\section*{Lateral blur of a photoplated line}

\subsection*{Statement}

A semiconductor plate of thickness $W$ is plated on one face and illuminated along a narrow line. The light creates minority carriers, which spread sideways before the plated face collects them. If the plate is thin compared with the length
\begin{equation}
L_e=\sqrt{\frac{D}{1/\tau+S/W}} ,
\label{eq:Le}
\end{equation}
the thickness $h$ of the deposit follows
\begin{equation}
h(x)\propto e^{-|x|/L_e} .
\label{eq:profile}
\end{equation}
Here $x$ is the distance from the line along the plate, $D$ the carrier diffusivity, $\tau$ the carrier lifetime and $S$ the collection velocity at the plated face. With the two dimensionless numbers
\begin{equation}
s=\frac{SW}{D},\qquad \theta=\frac{W^2}{D\tau},
\label{eq:numbers}
\end{equation}
the condition of a thin plate reads
\begin{equation}
\varepsilon\equiv\frac{W}{L_e}=\sqrt{s+\theta}\ll 1 .
\label{eq:thin}
\end{equation}
It requires both $SW/D\ll1$ and $W^2\ll D\tau$. The collected flux $J(x)$ and its thin-plate form $J_0(x)$ differ at every $x$ by no more than
\begin{equation}
|J(x)-J_0(x)|\le\frac{2\sqrt2}{\pi}\,\frac{W}{L_e}\,J_0(0).
\label{eq:bound}
\end{equation}

\subsection*{Premises and conventions}

The plate is p-type silicon, so the minority carriers are electrons. It fills $0<z<W$ and is unbounded in $x$ and $y$. The plated face is $z=0$ and the dry face is $z=W$. The derivation rests on these premises.

\begin{enumerate}
\item The light is steady and uniform along $y$. The excess electron density $n(x,z)$ is therefore independent of $y$ and of time.
\item Electrons move by diffusion with constant $D$ and recombine in the volume at the rate $n/\tau$ with constant $\tau$. There is no electric field in the plate. The space-charge layer at the plated face is counted as part of the boundary.
\item The plated face collects electrons at the rate $J(x)=S\,n(x,0)$ per area, and the deposit leaves $S$ unchanged.
\item The light enters through the dry face and is absorbed in a layer of vanishing depth there. It creates $g$ electrons per time and per length of line. There is no recombination at the dry face.
\item Each collected electron takes part in $\mathrm{Cu^{2+}}+2e^-\rightarrow\mathrm{Cu}$ at the place where it was collected. There is no deposition in the dark.
\end{enumerate}

By the last premise two electrons deposit one atom. With the volume $\Omega$ per deposited atom and the exposure time $t$, the thickness is
\begin{equation}
h(x)=\tfrac12\,\Omega\,t\,J(x).
\label{eq:faraday}
\end{equation}
The deposit thus has the shape of the flux $J$, and it remains to find $J$.

In the plate the electron balance is
\begin{equation}
D\left(\frac{\partial^2 n}{\partial x^2}+\frac{\partial^2 n}{\partial z^2}\right)-\frac{n}{\tau}=0 .
\label{eq:diffusion}
\end{equation}
The diffusive flux in the direction of $+z$ is $-D\,\partial n/\partial z$. Electrons leave through the plated face and enter at the dry face in the direction of $-z$, which gives the boundary conditions
\begin{equation}
D\frac{\partial n}{\partial z}\Big|_{z=0}=S\,n(x,0),\qquad
D\frac{\partial n}{\partial z}\Big|_{z=W}=g\,\delta(x).
\label{eq:bc}
\end{equation}
The density vanishes for $|x|\to\infty$. Fourier transforms are defined by
\begin{equation}
\hat f(q)=\int_{-\infty}^{\infty}f(x)\,e^{-iqx}\,dx,\qquad
f(x)=\frac1{2\pi}\int_{-\infty}^{\infty}\hat f(q)\,e^{iqx}\,dq .
\label{eq:fourier}
\end{equation}

\subsection*{Proof, step 1: the flux for any thickness}

The transform turns $\partial^2/\partial x^2$ into $-q^2$ and $\delta(x)$ into 1. Equation (\ref{eq:diffusion}) becomes an ordinary differential equation in $z$,
\begin{equation}
\frac{d^2\hat n}{dz^2}=\gamma^2\hat n,\qquad \gamma=\sqrt{q^2+\frac1{D\tau}} .
\label{eq:ode}
\end{equation}
The solution that meets the condition at the plated face is
\begin{equation}
\hat n(q,z)=A\left[\cosh\gamma z+\frac{S}{D\gamma}\sinh\gamma z\right],
\label{eq:nhat}
\end{equation}
because its value at $z=0$ is $A$ and its slope there is $AS/D$. The condition at the dry face, $D\,d\hat n/dz=g$, fixes the amplitude:
\begin{equation}
A=\frac{g}{D\gamma\sinh\gamma W+S\cosh\gamma W} .
\label{eq:A}
\end{equation}
The denominator is positive, so the solution exists and is unique for each $q$. The transform of the flux is $\hat J=SA$. With
\begin{equation}
p=\gamma W=\sqrt{q^2W^2+\theta}
\label{eq:p}
\end{equation}
it reads, after multiplication of numerator and denominator by $W/D$,
\begin{equation}
\hat J(q)=g\,\frac{s}{p\sinh p+s\cosh p} .
\label{eq:Jhat}
\end{equation}
No assumption about the thickness has entered up to this point.

\subsection*{Proof, step 2: the thin-plate form}

For small $p$ the leading terms are $p\sinh p\to p^2$ and $\cosh p\to1$. They give
\begin{equation}
\hat J_0(q)=g\,\frac{s}{p^2+s}=g\,\frac{s}{q^2W^2+\theta+s} .
\label{eq:J0hat}
\end{equation}
The definitions of $s$, $\theta$ and $L_e$ imply
\begin{equation}
s+\theta=\frac{W^2}{D}\left(\frac SW+\frac1\tau\right)=\frac{W^2}{L_e^2},
\label{eq:sum}
\end{equation}
so that
\begin{equation}
\hat J_0(q)=\frac{g\,\eta_0}{1+q^2L_e^2},\qquad
\eta_0=\frac{s}{s+\theta}=\frac{S/W}{1/\tau+S/W}.
\label{eq:lorentz}
\end{equation}
This is the transform of an exponential, since
\begin{equation}
\int_{-\infty}^{\infty}e^{-|x|/L_e}e^{-iqx}dx
=2\int_0^\infty e^{-x/L_e}\cos(qx)\,dx=\frac{2L_e}{1+q^2L_e^2}.
\label{eq:pair}
\end{equation}
Hence
\begin{equation}
J_0(x)=\frac{g\,\eta_0}{2L_e}\,e^{-|x|/L_e}.
\label{eq:J0}
\end{equation}
Together with (\ref{eq:faraday}) this is the profile (\ref{eq:profile}). The small-$p$ form has been used at all $q$, including those where $p$ is not small. The next step bounds the resulting error.

\subsection*{Proof, step 3: the error bound}

The ratio of the two transforms is
\begin{equation}
\frac{\hat J}{\hat J_0}=\frac{p^2+s}{p\sinh p+s\cosh p}.
\label{eq:ratio}
\end{equation}
It is at most 1, because $\sinh p\ge p$ and $\cosh p\ge1$. It is also at least $1/\cosh p$. To see this, multiply the claimed inequality by both positive denominators. It becomes $p^2\cosh p\ge p\sinh p$, which is equivalent to $\tanh p\le p$ and is true for $p\geq 0$. Therefore
\begin{equation}
\frac1{\cosh p}\le\frac{\hat J}{\hat J_0}\le1 .
\label{eq:sandwich}
\end{equation}

The hyperbolic identity
\begin{equation}
1-\frac1{\cosh p}=\tanh p\,\tanh\frac p2
\label{eq:tanh}
\end{equation}
shows that the left-hand side is at most $p^2/2$ and also at most 1. Using $s/(p^2+s)\le s/p^2$ one obtains
\begin{equation}
0\le\hat J_0-\hat J\le g\,\frac{s}{p^2+s}\left(1-\frac1{\cosh p}\right)
\le g\,s\,\min\left(\frac12,\frac1{p^2}\right).
\label{eq:diffhat}
\end{equation}
The last expression does not increase with $p$, and $p\ge|q|W$. It may therefore be evaluated at $v=|q|W$ in place of $p$. The inverse transform, with $|e^{iqx}|=1$, gives
\begin{equation}
|J-J_0|\le\frac{g s}{2\pi W}\,2\left[\int_0^{\sqrt2}\frac{dv}2+\int_{\sqrt2}^{\infty}\frac{dv}{v^2}\right]
=\frac{\sqrt2\,g s}{\pi W}.
\label{eq:abserr}
\end{equation}
The thin-plate flux at the centre is
\begin{equation}
J_0(0)=\frac{g\eta_0}{2L_e}=\frac{g s}{2W\varepsilon},
\label{eq:peak}
\end{equation}
by $\eta_0=s/\varepsilon^2$ and $L_e=W/\varepsilon$. Division of (\ref{eq:abserr}) by (\ref{eq:peak}) yields $2\sqrt2\,\varepsilon/\pi$, which is the bound (\ref{eq:bound}). This completes the proof.

The sign of the difference at the centre also follows. Since $\hat J\le\hat J_0$ at every $q$, integration over $q$ gives $J(0)\le J_0(0)$. Moreover, $\hat J$ is even and falls exponentially at large $|q|$, so $J$ is smooth and even and has zero slope at $x=0$. The finite thickness thus rounds the cusp of the exponential.

\subsection*{Why collection acts as a volume loss}

Let $N(x)=\int_0^W n\,dz$ be the number of electrons per area of plate. Integration of (\ref{eq:diffusion}) over $z$, with both conditions (\ref{eq:bc}), gives
\begin{equation}
D\frac{d^2N}{dx^2}-\frac N\tau-S\,n(x,0)+g\,\delta(x)=0 .
\label{eq:balance}
\end{equation}
If the density is nearly uniform through the thickness, $n(x,0)$ may be replaced by $N/W$. Collection then removes electrons at the rate $S/W$ per electron, next to the recombination rate $1/\tau$. The solution away from the line decays with the length (\ref{eq:Le}).

The solution (\ref{eq:nhat}) shows when the replacement is justified. Its mean over the thickness, divided by its value at the plated face, is
\begin{equation}
\frac{\hat N}{W\hat n(q,0)}=\frac{\sinh p}{p}+s\,\frac{\cosh p-1}{p^2}
=1+\frac{p^2}6+\frac s2+\ldots
\label{eq:uniform}
\end{equation}
The dots stand for terms of higher order in $p^2$ and $s$. The ratio tends to 1 if $p$ and $s$ both tend to zero. A small $s$ alone does not suffice: since $p^2\ge\theta$, a finite $\theta$ keeps the ratio above 1 at every $q$.

\subsection*{Consequences}

\textbf{Width.} The thin-plate profile falls to half its maximum at $|x|=L_e\ln2$. Its full width at half maximum is
\begin{equation}
\Delta x=2L_e\ln2 .
\label{eq:fwhm}
\end{equation}

\textbf{Collected fraction.} The integral of $J$ over $x$ is $\hat J(0)$. In the thin-plate form the fraction of the electrons that is collected is $\eta_0$. From (\ref{eq:Le}) and (\ref{eq:lorentz}),
\begin{equation}
\eta_0=1-\frac{L_e^2}{D\tau}.
\label{eq:yield}
\end{equation}
A larger $S$ at fixed $D$, $\tau$ and $W$ shortens $L_e$ and raises the collected fraction. A shorter lifetime at fixed $D$, $S$ and $W$ also shortens $L_e$, but it lowers $\eta_0=S\tau/(W+S\tau)$. Faster collection therefore sharpens the line without loss of deposit, whereas faster recombination sharpens it at the expense of deposit.

\textbf{Line of finite width.} Let the same $g$ be spread evenly over a stripe of width $a$. The problem is linear, so the flux is the average of (\ref{eq:J0}) over the positions of the source. Outside the stripe, $|x|\ge a/2$, this gives
\begin{equation}
J_a(x)=\frac{g\eta_0}{2L_e}\,\frac{\sinh(a/2L_e)}{a/2L_e}\,e^{-|x|/L_e},
\label{eq:outside}
\end{equation}
and inside it, $|x|\le a/2$,
\begin{equation}
J_a(x)=\frac{g\eta_0}{a}\left[1-e^{-a/2L_e}\cosh\frac x{L_e}\right].
\label{eq:inside}
\end{equation}
The tails keep the decay length $L_e$ for any $a$. A line is narrow in the sense of (\ref{eq:profile}) if $a\ll L_e$, for then the factor in front of the exponential in (\ref{eq:outside}) tends to that of (\ref{eq:J0}). An average cannot exceed the largest deviation of its members, so the bound (\ref{eq:bound}) holds for the stripe as well, with $J_0(0)$ still taken from (\ref{eq:peak}).

\textbf{Two parallel lines.} Two equal narrow lines at distance $d$ give the sum of two profiles. The flux midway between them, divided by the flux at either line, is
\begin{equation}
\frac{2e^{-d/2L_e}}{1+e^{-d/L_e}}=\frac1{\cosh(d/2L_e)} .
\label{eq:pitch}
\end{equation}
The deposit midway is half as thick as at the lines if $d=2L_e\,\mathrm{arcosh}\,2$.

\subsection*{Illustration: copper on a silicon membrane}

A copper line is written on a p-type silicon membrane of thickness $W=$ 10 $\mu$m with a stripe of light of width $a=$ 5 $\mu$m. The assumed model parameters are an electron diffusivity $D=$ 30 cm$^2$/s, a lifetime $\tau=$ 10 $\mu$s and a collection velocity $S=$ 200 cm/s. The results below belong to this model membrane.

The two numbers in (\ref{eq:numbers}) are $s=$ 0.00667 and $\theta=$ 0.00333, so $W/L_e=$ 0.100. The decay length is
\begin{equation}
L_e=\sqrt{\frac{D}{1/\tau+S/W}},
\label{eq:num}
\end{equation}
which evaluates to 100 $\mu$m. The full width at half maximum is 139 $\mu$m, and the collected fraction is $\eta_0=$ 0.667. Without collection the decay length would be $\sqrt{D\tau}=$ 173 $\mu$m. The finite width of the stripe multiplies the tails by 1.00010.

The bound (\ref{eq:bound}) limits the deviation from the exponential to 0.0900 of $J_0(0)$. Numerical inversion of (\ref{eq:Jhat}) for a narrow line gives $J(0)/J_0(0)=$ 0.956, which lies within this limit and below 1. At $|x|=L_e$ it gives $J/J_0(0)=$ 0.3680, against $e^{-1}=$ 0.3679 from the exponential. Two such lines must be 263 $\mu$m apart for the thin-plate deposit midway between them to be half as thick as at the lines. In this model the lateral blur, rather than the width of the light stripe, sets the width of the copper line.

The plot below compares the thin-plate exponential with the flux of a narrow line for three thicknesses $W$, at fixed $D=$ 30 cm$^2$/s, $\tau=$ 10 $\mu$s and $S=$ 200 cm/s. Each curve is scaled by its own $L_e$ and $J_0(0)$, and only one side of the symmetric profile is drawn. A thicker plate lowers and flattens the profile near the line, while farther out all curves come close to the exponential.

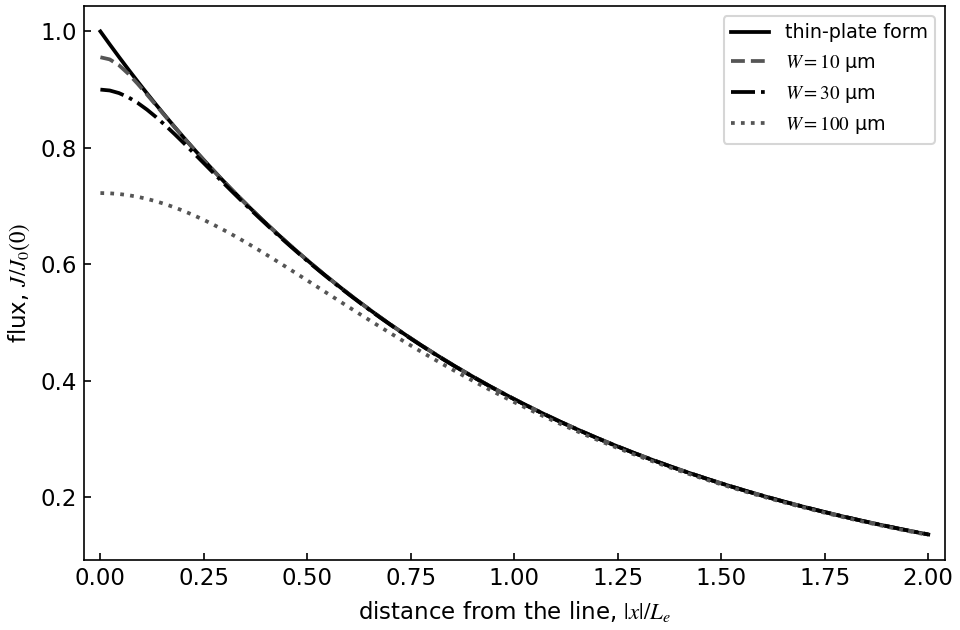

